SCHWARTZ'S INTEGRAL FOR THE BETHE LOGARITHM AND ITS LARGE-k EXPANSION

1. Premises and definitions

Atomic units are used: ħ, the electron mass, the elementary charge and 4πε₀ equal 1, energies are in hartree, and the speed of light is 1/α. Electron j has position x_j, distance r_j = |x_j| from the nucleus, direction e_j = x_j/r_j and momentum p_j = −i∇_j. The total electron momentum is P = Σ_j p_j.

(A) The electrons are nonrelativistic and move about a fixed point nucleus of charge Z:

H = Σ_j (p_j²/2 − Z/r_j) + λ Σ_{j<l} 1/|x_j − x_l|.   (1)

The full Coulomb repulsion is λ = 1. The derivation holds with λ as a parameter.

(B) ψ is a normalised eigenstate with discrete energy E, and finitely many states lie below it. Brackets ⟨…⟩ denote its expectation values. Its density at the nucleus, ρ = ⟨Σ_j δ³(x_j)⟩, is not zero.

(C) When one electron, at x = r e, approaches the nucleus while the other coordinates X stay fixed, Kato's cusp condition holds:

ψ = ψ₀(X)(1 − Zr) + x·a(X) + O(r²).   (2)

We take it that this expansion may be integrated term by term over X, and that ψ₀ has finite mean kinetic and Coulomb energies.

(D) Photons of energy k below a cutoff Λ couple to the electrons in the dipole approximation and are treated in second-order perturbation theory.

Let |s⟩ be the eigenstates of H, and put Δ_s = E_s − E and W_s = |⟨s|P|ψ⟩|², summed over the three Cartesian components. Sums over s include the continuum. Since P = i[H, Σ_j x_j], the element ⟨s|P|ψ⟩ contains the factor Δ_s, so a state degenerate with ψ has W_s = 0. Define

J(k) = ⟨P·(H − E + k)⁻¹P⟩ = Σ_s W_s/(Δ_s + k),   (3)

D = ⟨P·(H − E)P⟩ = Σ_s W_s Δ_s,   (4)

ln k₀ = (1/D) Σ_s W_s Δ_s ln(2|Δ_s|).   (5)

Equation (5) is the Bethe logarithm. The factor 2 means that k₀ is measured in rydberg. If a state with Δ_s < 0 has nonzero weight, J has a pole at k = |Δ_s|, and integrals across it are principal values.

The aim is to find J(k) at large k and to express (5) as one integral over J.

2. The two sum rules

Completeness gives Σ_s W_s = ⟨P²⟩.

The kinetic energy commutes with P. So does the repulsion, which is unchanged when all electrons are shifted together. The nuclear attraction leaves

[H, P] = iF,   F = Z Σ_j e_j/r_j².   (6)

Expanding the double commutator and using Hψ = Eψ gives ⟨[P, [H, P]]⟩ = 2⟨P·(H − E)P⟩, with the components summed. By (6) the same double commutator equals Σ_j ∇_j·F. With ∇·(e/r²) = 4πδ³(x) we obtain

D = 2πZρ.   (7)

Thus D is finite and positive.

3. Separating the first two terms of J

For each Δ,

1/(Δ + k) = 1/k − Δ/k² + Δ²/[k²(Δ + k)].

Multiply by W_s and sum. The two sum rules give

J(k) = ⟨P²⟩/k − D/k² + w(k)/k²,   (8)

w(k) = Σ_s W_s Δ_s²/(Δ_s + k) = ⟨Fψ|(H − E + k)⁻¹|Fψ⟩.   (9)

The last form follows from (H − E)Pψ = [H, P]ψ = iFψ.

The sum in (9) converges, because at large Δ_s its terms are bounded by those of (4). A further expansion in 1/k would begin with ⟨F²⟩/k. Near the nucleus ⟨F²⟩ contains 4πZ²ρ ∫dr/r², which diverges. The behaviour of w must therefore be found from the region near the nucleus.

4. Reduction to a radial equation

Put κ = √(2k) and fix a radius b with 1/κ ≪ b ≪ 1/Z. The operator (p²/2 + k)⁻¹ has the kernel

exp(−κ|x − x′|)/(2π|x − x′|),

whose integral over x′ is 1/k. At large k the resolvent thus links points within a distance of order 1/κ, and it acts as the factor 1/k on functions that vary slowly on that scale. An integrable part of |Fψ|² then contributes O(1/k) to w. This covers three parts:

• the region in which every r_j exceeds b;
• the products of forces on different electrons, since 1/(r_j² r_l²) is integrable over d³x_j d³x_l;
• the square of those terms of Fψ that grow no faster than 1/r at the nucleus.

There remain the terms in which the same electron appears in both factors F and lies within r < b. For that electron write

H − E + k = h + k + H′,   h = p²/2 − Z/r.

Here H′ contains the energy of the other electrons, their repulsion with the chosen one, and −E. By (C) it has a finite mean in ψ₀. On the scale r ~ 1/κ the operator p²/2 + k is of order k, so H′ gives a relative correction of order 1/k. The leading term of w will be found to be of order k^(−1/2), so this correction is O(k^(−3/2)).

Insert (2) into Fψ. The part with ψ₀ is odd under x → −x, and the part with a is even. Since h conserves parity, these two parts have no cross term, and the square of the part with a belongs to the third item above. The source to be kept is

Z e ψ₀(X)(1 − Zr)/r².

The components of e are spherical harmonics of angular momentum 1. Write the result of applying (h + k)⁻¹ to the source as Z e ψ₀(X) y(r)/r. Then y obeys

(L − Z/r) y = 1/r − Z,   L = −(1/2) d²/dr² + 1/r² + κ²/2.   (10)

In the scalar product (9), the angles give 4π because e·e = 1. The integral of |ψ₀|² over X, summed over the electrons, gives ρ. By (7), 4πZ²ρ = 2ZD, and so

w(k) = 2ZD ∫₀^b (1/r − Z) y(r) dr + O(1/k).   (11)

5. Solving the radial equation

In the variable u = κr, both terms of (10) that contain Z are of relative order Z/κ. They are treated as perturbations.

Zeroth order. The equation L y₀ = 1/r becomes, with y₀ = (2/κ)χ(u),

−χ″ + 2χ/u² + χ = 1/u.

A particular solution is 1/u. The homogeneous solution that decays at infinity is (1 + 1/u)e^(−u). Regularity at u = 0 fixes its coefficient:

χ(u) = [1 − (1 + u)e^(−u)]/u.   (12)

This function behaves as u/2 at small u and as 1/u at large u. Since χ/u is the derivative of −(1 − e^(−u))/u,

∫₀^b y₀ dr/r = (2/κ)[1 − (1 − e^(−κb))/(κb)] = 2/κ + O(1/k).   (13)

First order. Use (L − Z/r)⁻¹ = L⁻¹ + L⁻¹(Z/r)L⁻¹ + … and the symmetry of L. The term −Z of the source enters twice, once on each side, and the potential enters once. The first-order change of the integral in (11) is

−2Z ∫₀^b y₀ dr + Z ∫₀^b y₀² dr/r = (4Z/κ²)[−∫₀^(κb) χ du + ∫₀^(κb) χ² du/u].

Write χ = (1 − e^(−u))/u − e^(−u). For large U, with Euler's constant γ,

∫₀^U χ du = ln U + γ − 1 + o(1).

The second integral converges, and one integration by parts gives

∫₀^∞ χ² du/u = ∫₀^∞ [(e^(−u) − e^(−2u))/u − e^(−2u)] du = ln 2 − 1/2.

The logarithm therefore comes from the cusp of ψ, while the potential in the resolvent contributes at order 1/k. The first-order change is

−(4Z/κ²) ln κ + O(1/k).   (14)

In second order the square of the source term −Z gives a contribution of order Z²b/k, and each further factor of the potential brings another factor Z/κ. These terms belong to the remainder O(1/k).

Insert (13) and (14) into (11):

w = 4ZD/κ − 8Z²D (ln κ)/κ² + O(1/k).

With κ² = 2k and ln κ = (1/2) ln k + (1/2) ln 2, this is

w(k) = 2√2 ZD/√k − 2Z²D (ln k)/k + O(1/k).   (15)

The radius b has dropped out of both displayed terms. Equation (8) now gives the first result:

J(k) = ⟨P²⟩/k − D/k² + 2√2 ZD/k^(5/2) − 2Z²D (ln k)/k³ + O(1/k³).   (16)

6. The integral representation

Consider the combination kJ − ⟨P²⟩ + 2D/(1 + 2k). By (3) and the sum rules it equals Σ_s W_s T(Δ_s, k), where

T(Δ, k) = Δ[2/(1 + 2k) − 1/(Δ + k)] = Δ(2Δ − 1)/[(1 + 2k)(Δ + k)].

The integral of one term, taken as a principal value if Δ < 0, is

∫₀^Λ T dk = Δ[ln(1 + 2Λ) − ln((Λ + Δ)/|Δ|)].

As Λ → ∞ this tends to Δ ln(2|Δ|), which is the factor that multiplies W_s in (5).

Sum and integral may be interchanged, as three cases show. The terms with Δ < 0 are finite in number. For 0 < Δ ≤ 1/2, T has one sign and the integral of |T| is Δ|ln 2Δ|, which is bounded, while Σ_s W_s is finite. For Δ > 1/2, T is positive and Tonelli's theorem applies. Hence

D ln k₀ = ∫₀^∞ [kJ(k) − ⟨P²⟩ + 2D/(1 + 2k)] dk.   (17)

By (16) the integrand falls as k^(−3/2). The integral converges, and so does the sum (5).

Now substitute

t = (1 + 2k)^(−1/2),   k = (1 − t²)/(2t²),   dk = −dt/t³.

The range from k = 0 to ∞ maps onto the range from t = 1 to 0, and 2D/(1 + 2k) becomes 2Dt². With f(t) = kJ(k), the second result is Schwartz's representation:

ln k₀ = (1/D) ∫₀¹ [f(t) − ⟨P²⟩ + 2Dt²] dt/t³.   (18)

Denote its integrand, including the factor 1/D, by Y(t). At small t,

1/k = 2t² + O(t⁴),   k^(−3/2) = 2√2 t³ + O(t⁵),   ln k = −2 ln t + O(1).

Equation (16) then becomes

f(t) = ⟨P²⟩ − 2Dt² + 8ZDt³ + 16Z²D t⁴ ln t + O(t⁴),

Y(t) = 8Z + 16Z² t ln t + O(t).   (19)

Thus Y(0) = 8Z. At the other end k = 0 and f = 0, so Y(1) = 2 − ⟨P²⟩/D. If no lower state has nonzero weight, Y is continuous on the whole interval. Equations (16), (18) and (19) hold under premises (A) to (C).

7. The associated level shift

Under (D), a photon mode of energy k and unit polarisation vector η in a volume V couples through √(2π/(kV)) η·P times the sum of its creation and annihilation operators. The term quadratic in the field is the same for all states in the dipole approximation and is omitted.

The number of modes per polarisation is Vα³k² dk dΩ/(2π)³. Summing the product of two components of η over polarisations and directions gives 8π/3 times the unit tensor. Emission and reabsorption of one photon therefore shift the level by

δE = −(2α³/(3π)) ∫₀^Λ kJ(k) dk.

By (17), with a tail beyond Λ of order Λ^(−1/2),

δE = −(2α³/(3π)) [Λ⟨P²⟩ − D ln(2Λ) + D ln k₀ + O(Λ^(−1/2))].

With the cutoff logarithm written as ln(2Λ), the term independent of Λ is

δE_B = −(2α³/(3π)) D ln k₀ = −(4/3) Zα³ρ ln k₀.   (20)

8. Illustration: the lowest ³S state of Li⁺ in an independent-electron model

Take Z = 3 and the assumed value λ = 0 in (1). All numbers below belong to this model of the ion.

(a) Reduction to orbitals. The electrons occupy the s orbitals with n = 1 and n = 2, and the spatial function of the triplet is

ψ = [φ₁(x₁)φ₂(x₂) − φ₂(x₁)φ₁(x₂)]/√2,   φ_n = R_n(r)/√(4π).

With β = β_n = Z/n for orbital n,

R₁ = 2β^(3/2) e^(−βr),   R₂ = 2β^(3/2)(1 − βr) e^(−βr).

Orbital n has energy −β²/2, mean squared momentum β² and density β³/π at the nucleus. By (7) it contributes D_n = 2Zβ³ = 2nβ⁴.

The operator P turns one s orbital into a p function and leaves the other unchanged. The two resulting determinants contain different s orbitals, and p functions are orthogonal to both. The resolvent therefore does not connect them, and J = J₁ + J₂. Likewise

⟨P²⟩ = 5Z²/4 = 11.25,   D = 9Z⁴/4 = 182.25,

with D₁/D = 8/9 and D₂/D = 1/9. No p level lies below the level with n = 2, so J has no pole for k > 0.

(b) The orbital resolvent. Since pφ_n = −i e R_n′/√(4π), put σ = rR_n′ and q = √(β² + 2k). Then J_n = ∫₀^∞ σy dr, where

[−(1/2) d²/dr² + 1/r² + q²/2 − Z/r] y = σ.

Expand y in the Coulomb Sturmian functions, built from the associated Laguerre polynomials L_m^(3):

S_m = (2qr)² e^(−qr) L_m^(3)(2qr),   m = 0, 1, 2, …,   N = m + 2.

The operator in square brackets turns S_m into (Nq − Z)S_m/r. The S_m are orthogonal with weight 1/r, and ∫₀^∞ S_m² dr/r = N(N² − 1). Projecting the equation on each S_m gives

J_n = Σ_m B_m²/[N(N² − 1)(Nq − Z)],   B_m = ∫₀^∞ σS_m dr.

The Laplace transform of the Laguerre polynomial supplies

∫₀^∞ r e^(−βr) S_m dr = 4q² N(N² − 1)(β − q)^m/(β + q)^(m+4).   (21)

Introduce τ = β/q, z = [(1 − τ)/(1 + τ)]² and

G(τ, ν) = [64τ⁵/(1 + τ)⁸] Σ_{N≥2} N(N² − 1) z^(N−2)/(N − ν).

For n = 1, σ = −2β^(5/2) r e^(−βr) and Z/q = τ, so J₁ = G(τ, τ).

For n = 2, σ = −2β^(5/2)(2 − βr) r e^(−βr) and Z/q = 2τ. The factor 2 − βr is produced by applying 2 + β ∂/∂β to (21). This multiplies (21) by 2[1 − ε(N − 2τ)], where ε = τ/(1 − τ²). The square of that multiplier, divided by N − 2τ, is

4[1/(N − 2τ) − 2ε + ε²(N − 2τ)].

The weights N(N² − 1)z^(N−2) sum to 6/(1 − z)⁴, where 1 − z = 4τ/(1 + τ)². Their mean value of N is 2(1 + z)/(1 − z) = (1 + τ²)/τ, so the mean of N − 2τ is 1/ε. The last two terms in the bracket thus average to −ε, and

J₂ = 4G(τ, 2τ) − 6τ²/(1 − τ²).

(c) Closed forms. Polynomial division gives

N(N² − 1)/(N − ν) = N² + νN + ν² − 1 − ν(1 − ν²)/(N − ν).

The sums of 1, N and N² with weight z^(N−2) are 1/(1 − z), (2 − z)/(1 − z)² and (4 − 3z + z²)/(1 − z)³. The last term leads to

Φ(ν) = Σ_{m≥0} z^m/(m + 2 − ν) = ₂F₁(1, 2 − ν; 3 − ν; z)/(2 − ν),

where ₂F₁ is the Gauss hypergeometric function. Collecting terms,

G = 2τ²[1 + 6τ + 10τ² + 6τ³ + τ⁴ + 2ντ(1 + 6τ + τ²) + 8ν²τ²]/(1 + τ)⁶ − 64τ⁵ν(1 − ν²)Φ(ν)/(1 + τ)⁸.

Multiply J_n by k = β²(1 − τ²)/(2τ²), and define g_n through

kJ_n = β² + (D_n/β²)[−2τ² + τ³g_n(τ)].   (22)

The result is

g₁ = 2(4 + 3τ + 4τ² + τ³)/(1 + τ)⁴ − 16τ(1 − τ)²Φ(τ)/(1 + τ)⁶,

g₂ = 2(8 + 11τ − 9τ² + 5τ³ + τ⁴)/(1 + τ)⁵ − 64τ(1 − τ)(1 − 4τ²)Φ(2τ)/(1 + τ)⁷.

(d) Check of the large-k expansion. From (8) and (22), with τ taken for each orbital,

w/D = Σ_n (D_n/D)[τ² + τ(1 − τ²)g_n/2].   (23)

As τ → 0, both Φ(τ) and Φ(2τ) approach Σ_m z^m/(m + 2) = −[ln(1 − z) + z]/z², which is −ln(4τ) − 1 + o(1). Hence

g₁ = 8 + τ[16 ln(4τ) − 10] + o(τ),   g₂ = 16 + τ[64 ln(4τ) + 6] + o(τ).

Insert these in (23) and use τ = (β/√(2k))[1 + O(1/k)]:

w/D = A(k) + C/k + o(1/k),   A(k) = 2√2 Z/√k − 2Z²(ln k)/k,

C = Z²{(8/9)[2 ln(8Z²) − 2] + (1/9)[2 ln(2Z²) + 1/2]} = 58.71.

This reproduces both coefficients of (15) without the argument of sections 4 and 5. Evaluating (23) gives the following values, in which k(w/D − A) approaches C.

k = 1 × 10⁴:   w/D = 0.073910,   A = 0.068274,   k(w/D − A) = 56.36
k = 1 × 10⁶:   w/D = 0.0082951,   A = 0.0082366,   k(w/D − A) = 58.46
k = 1 × 10⁸:   w/D = 8.4580 × 10⁻⁴,   A = 8.4521 × 10⁻⁴,   k(w/D − A) = 58.68

(e) The Bethe logarithm. For each orbital put v = √(1 + (β² − 1)t²), so that τ = βt/v. Inserting (22) into (18) gives

Y(t) = Σ_n (D_n/D)[β g_n(τ)/v³ + 2(β² − 1)t/v²].

Its end values are Y(0) = 24 and Y(1) = 1.938. Since dτ/dt = β/v³, and τ runs from 0 to 1 with t, the first term in the bracket integrates to I_n = ∫₀¹ g_n dτ. The second integrates to ln β². Therefore

ln k₀ = (8/9)[I₁ + ln Z²] + (1/9)[I₂ + ln(Z²/4)].

Numerical quadrature gives I₁ = 2.98413 and I₂ = 4.19806. For the lowest ³S state of Li⁺ in the model with λ = 0,

ln k₀ = 5.16220,   ln(k₀/Z²) = 2.96498.

This corresponds to k₀ = 174.5 rydberg and, by (20), to a term δE_B = −2.11 meV in the level shift.

The steep fall of the integrand Y(t) from Y(0) = 24, plotted here for Z = 3 and λ = 0, comes from the term 16Z² t ln t in (19), which the cusp of ψ produces at large photon energies. The curve then flattens and reaches Y(1) = 1.938 at k = 0. Since the interval has unit length, the area under the curve equals its mean height, ln k₀ = 5.16220, which the horizontal line marks.

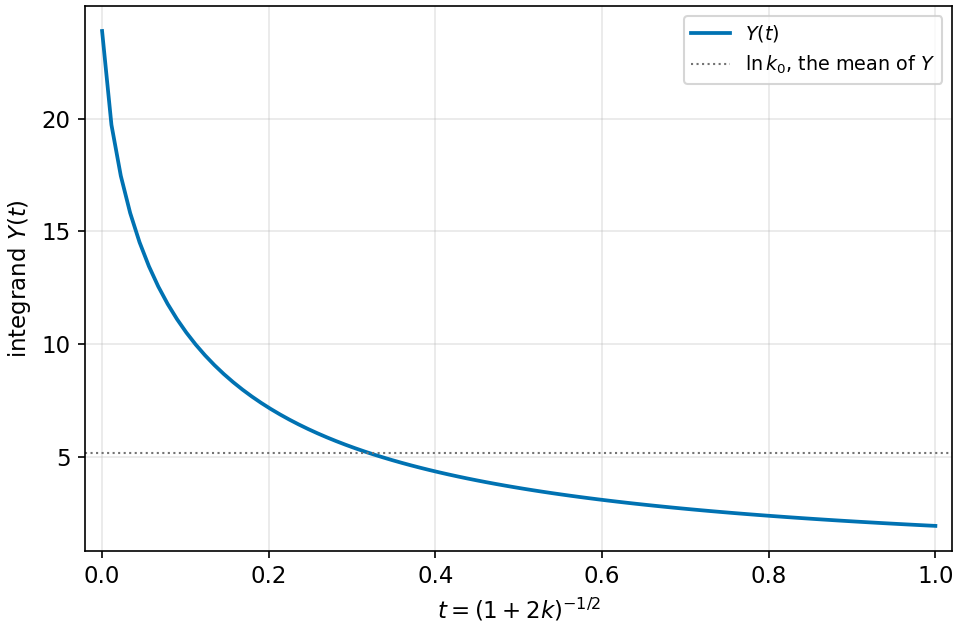

